\textbf{Student.} The tangent bound on Salpeter levels replaces a square root by a parabola in the momentum. For a massless particle the kinetic energy is $|p|$, which is no parabola. Which assumption allows the replacement, and what does it cost?

\textbf{Lecturer.} Set $\hbar=c=1$ and take
\begin{equation}
H=K+V(r),\qquad K=\sqrt{p^2+m^2},
\end{equation}
with a central potential for which the Hamiltonians we use are self-adjoint and bounded below. Fix the orbital angular momentum and number the discrete levels $E_n$, rest energy included, upward from $n=1$. For any $\mu>0$,
\begin{equation}\label{eq:split}
K=\frac{K^2+\mu^2}{2\mu}-R,\qquad R=\frac{(K-\mu)^2}{2\mu}\ge 0 .
\end{equation}
In momentum space these operators multiply by functions, so this is ordinary algebra. The first term is the tangent to $K$, regarded as a function of $p^2$, at the point $K=\mu$. Hence $H=H_\mu-R\le H_\mu$, where
\begin{equation}\label{eq:Hmu}
H_\mu=\frac{m^2+\mu^2}{2\mu}+\frac{p^2}{2\mu}+V .
\end{equation}
The min--max principle orders the levels of the two operators one by one:
\begin{equation}\label{eq:bound}
E_n\le\bar E_n=\min_{\mu>0}\left[\frac{m^2+\mu^2}{2\mu}+\epsilon_n(\mu)\right],
\end{equation}
where $\epsilon_n(\mu)$ is the Schr\"odinger level for mass $\mu$. For example, take $V=-Z\alpha/r$ with $m>0$ and $0<Z\alpha<2/\pi$, so that Kato's inequality bounds $H$ below. With principal quantum number $\nu$ the Schr\"odinger level is $-\mu(Z\alpha)^2/2\nu^2$, and the minimum is $m\sqrt{1-(Z\alpha/\nu)^2}$.

\textbf{Student.} But $R\ge0$ holds at every momentum, however large. I see no assumption about the motion.

\textbf{Lecturer.} The assumption is that $\mu$ is one number for all momenta. Equation~\eqref{eq:split} holds equally for a function $\mu(p)$, and the choice $\mu(p)=K$ makes $R$ vanish. We needed a constant at the next step, where we recognised $p^2/2\mu+V$ in \eqref{eq:Hmu} as a Schr\"odinger operator. Letting each momentum have its own tangent takes us from $H_\mu$ back to $H$, so dropping the assumption means adding the perturbation $-R$.

\textbf{Student.} Hasn't the minimisation over $\mu$ already removed its first-order effect?

\textbf{Lecturer.} Suppose the minimum lies at a finite $\mu>0$ and the level is nondegenerate in its partial wave. By the Hellmann--Feynman theorem, the derivative of the bracket in \eqref{eq:bound} is $\frac12-\langle K^2\rangle/2\mu^2$, with the average taken in the normalised $n$th eigenstate $\psi$ of $H_\mu$. At the minimum, therefore,
\begin{equation}\label{eq:opt}
\mu^2=\langle K^2\rangle=m^2+\langle p^2\rangle .
\end{equation}
From now on $\mu$ has this value, which depends on $n$. The first-order shift is
\begin{equation}\label{eq:first}
\delta E=-\langle R\rangle=-\frac{\langle K^2\rangle-2\mu\langle K\rangle+\mu^2}{2\mu}
=\langle K\rangle-\sqrt{\langle K^2\rangle}.
\end{equation}
It is negative unless $K$ has a sharp value, and a normalisable state cannot have a sharp $|p|$. The minimisation puts the point of tangency at the mean of $p^2$, but the spread about that mean remains.

\textbf{Student.} That leaves me with the average of a square root. Can I get its size from the Schr\"odinger problem directly?

\textbf{Lecturer.} Expand in the deviation $D=K^2-\mu^2=p^2-\langle p^2\rangle$. Since $K-\mu=D/(K+\mu)$,
\begin{equation}\label{eq:curv}
R=\frac{D^2}{2\mu(K+\mu)^2}=\frac{D^2}{8\mu^3}+O\!\left(\frac{D^3}{\mu^5}\right).
\end{equation}
The leading term is the curvature of the square root. The Schr\"odinger equation reads $p^2\psi=2\mu(\epsilon_n-V)\psi$, so $D\psi=-2\mu(V-\langle V\rangle)\psi$. If $V$ has a finite variance $(\Delta V)^2$, the squared norm of this vector is $\langle D^2\rangle=4\mu^2(\Delta V)^2$. The curvature part of the shift is then
\begin{equation}\label{eq:dc}
\delta E_{\mathrm c}=-\frac{\langle D^2\rangle}{8\mu^3}=-\frac{(\Delta V)^2}{2\mu}.
\end{equation}

\textbf{Student.} Then try it for $m=0$, where no rest mass keeps the denominator large.

\textbf{Lecturer.} Take $V=ar$ with $a>0$, and s states. Put $x=r/b$ with $b=(2\mu a)^{-1/3}$. The reduced radial function obeys $u''=(x-z_n)u$ with $u(0)=0$ and $\epsilon_n=abz_n$. Thus $u\propto\mathrm{Ai}(x-z_n)$, where $-z_n$ is the $n$th zero of the Airy function; $z_1=2.338$. The bracket in \eqref{eq:bound} is $\mu/2+\epsilon_n$, with $\epsilon_n\propto\mu^{-1/3}$. It is convex in $\mu$ and stationary at $\epsilon_n=3\mu/2$, which gives
\begin{equation}\label{eq:linear}
\mu=\sqrt{2a}\left(\frac{z_n}{3}\right)^{3/4},\qquad \bar E_n=2\mu .
\end{equation}

For the variance, note that the density $w=u^2$ satisfies $w'''=4(x-z_n)w'+2w$. Multiply by $x$, then by $x^2$, and integrate by parts over $x>0$. The boundary terms vanish because $w(0)=w'(0)=0$, leaving
\begin{equation}
4z_n-6\langle x\rangle=0,\qquad 8z_n\langle x\rangle-10\langle x^2\rangle=0 .
\end{equation}
So $\langle x\rangle=2z_n/3$ and $\langle x^2\rangle=8z_n^2/15$, and the variance of $x$ is $4z_n^2/45$. Then $(\Delta V)^2=4\epsilon_n^2/45=\mu^2/5$, and \eqref{eq:dc} becomes
\begin{equation}\label{eq:five}
\delta E_{\mathrm c}=-\frac{\mu}{10}=-\frac{\bar E_n}{20}.
\end{equation}
The curvature lowers every s level by 5\% of its bound, whatever the slope $a$.

\textbf{Student.} I distrust that. Your own variance gives $\langle D^2\rangle/\mu^4=4/5$, so the expansion in \eqref{eq:curv} has no parameter that I can make small.

\textbf{Lecturer.} It has none: with lengths in units of $a^{-1/2}$ we have $H=\sqrt a\,(|p|+r)$, so $a$ drops out of every ratio of energies. We should therefore evaluate \eqref{eq:first} without expanding, and also diagonalise $H$ itself. In these units use the oscillator functions
\begin{equation}
u_j(r)=\sqrt{\frac{2\,j!}{\Gamma(j+\frac32)}}\;r\,e^{-r^2/2}L_j^{(1/2)}(r^2),\qquad j=0,1,\dots,
\end{equation}
where $L_j^{(1/2)}$ is a Laguerre polynomial. Integration gives
\begin{equation}
r_{jk}=\frac{4}{\pi\,[1-4(j-k)^2]}\sqrt{\frac{\Gamma(j+\frac32)\,\Gamma(k+\frac32)}{j!\,k!}} .
\end{equation}
The Fourier sine transform takes $u_j$ into $(-1)^ju_j$, so $|p|_{jk}=(-1)^{j+k}r_{jk}$. The matrix of $p^2$ is symmetric and tridiagonal, with $(p^2)_{jj}=2j+\frac32$ and $(p^2)_{j,j+1}=\sqrt{(j+1)(j+\frac32)}$.

With 32 functions, the matrix of $H_\mu$ reproduces \eqref{eq:linear} for $n=1,2,3$ to one part in $10^5$. We obtain $\langle K\rangle$ as the slope of the $n$th eigenvalue of $H_\mu+\lambda|p|$ at $\lambda=0$. The eigenvalues of the matrix of $H$ are Rayleigh--Ritz upper bounds $E_n^{\mathrm{Ritz}}$; the lowest three change by less than one part in $10^4$ when the basis is cut to 24 functions. Here are the results, with energies in units of $\sqrt a$:

\begin{center}
\begin{tabular}{cccccc}
\hline
$n$ & $\bar E_n$ & $\bar E_n+\delta E_{\mathrm c}$ & $\bar E_n+\delta E$ & $E_n^{\mathrm{Ritz}}$ & $-\delta E/\bar E_n$ \\
\hline
1 & 2.346 & 2.229 & 2.245 & 2.232 & 4.3\% \\
2 & 3.567 & 3.389 & 3.341 & 3.330 & 6.4\% \\
3 & 4.469 & 4.245 & 4.177 & 4.164 & 6.5\% \\
\hline
\end{tabular}
\end{center}

\textbf{Student.} The curvature estimate lies below the Ritz value for $n=1$ and above it for $n=2$ and $3$. Have we lost the inequality?

\textbf{Lecturer.} For that estimate the argument no longer supplies one. Replacing $(K+\mu)^2$ by $4\mu^2$ in \eqref{eq:curv} overstates $R$ where $K>\mu$ and understates it where $K<\mu$. The unexpanded correction, however, gives $\bar E_n+\delta E=\langle H\rangle$. For $n=1$ the variational principle makes this an upper bound, tighter than \eqref{eq:bound}. For higher $n$ that reasoning does not carry over, because $\psi$ need not be orthogonal to the lower eigenstates of $H$.

\textbf{Student.} So what does the single $\mu$ cost the massless particle?

\textbf{Lecturer.} The three Ritz values lie below the tangent bounds by 4.9\%, 6.7\% and 6.8\% of $\bar E_n$, and the true levels lie at or below the Ritz values. In the ground state, the first correction \eqref{eq:first} lowers the bound from $2.346\sqrt a$ to $2.245\sqrt a$, which covers 89\% of the distance to the Ritz value.

The ground-state energy for $m=0$ and $V=ar$ is plotted here with $\mu$ free to vary again, both as the tangent bound $\mu/2+\epsilon_1(\mu)$ and as the average $\langle H\rangle$ in the ground state of $H_\mu$. No single $\mu$ brings the tangent bound down to the Ritz value: even at its minimum, $\mu=1.173\sqrt a$, it misses by 4.9\% of $\bar E_1$. The curve of $\langle H\rangle$ lies lower by $\langle R\rangle$ and closes most of that gap, while staying above the Ritz value.

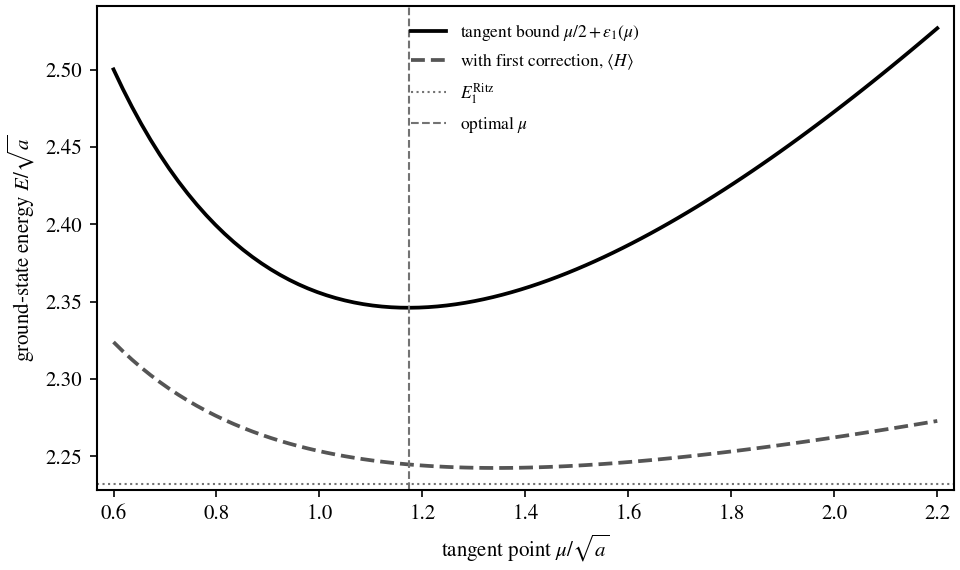

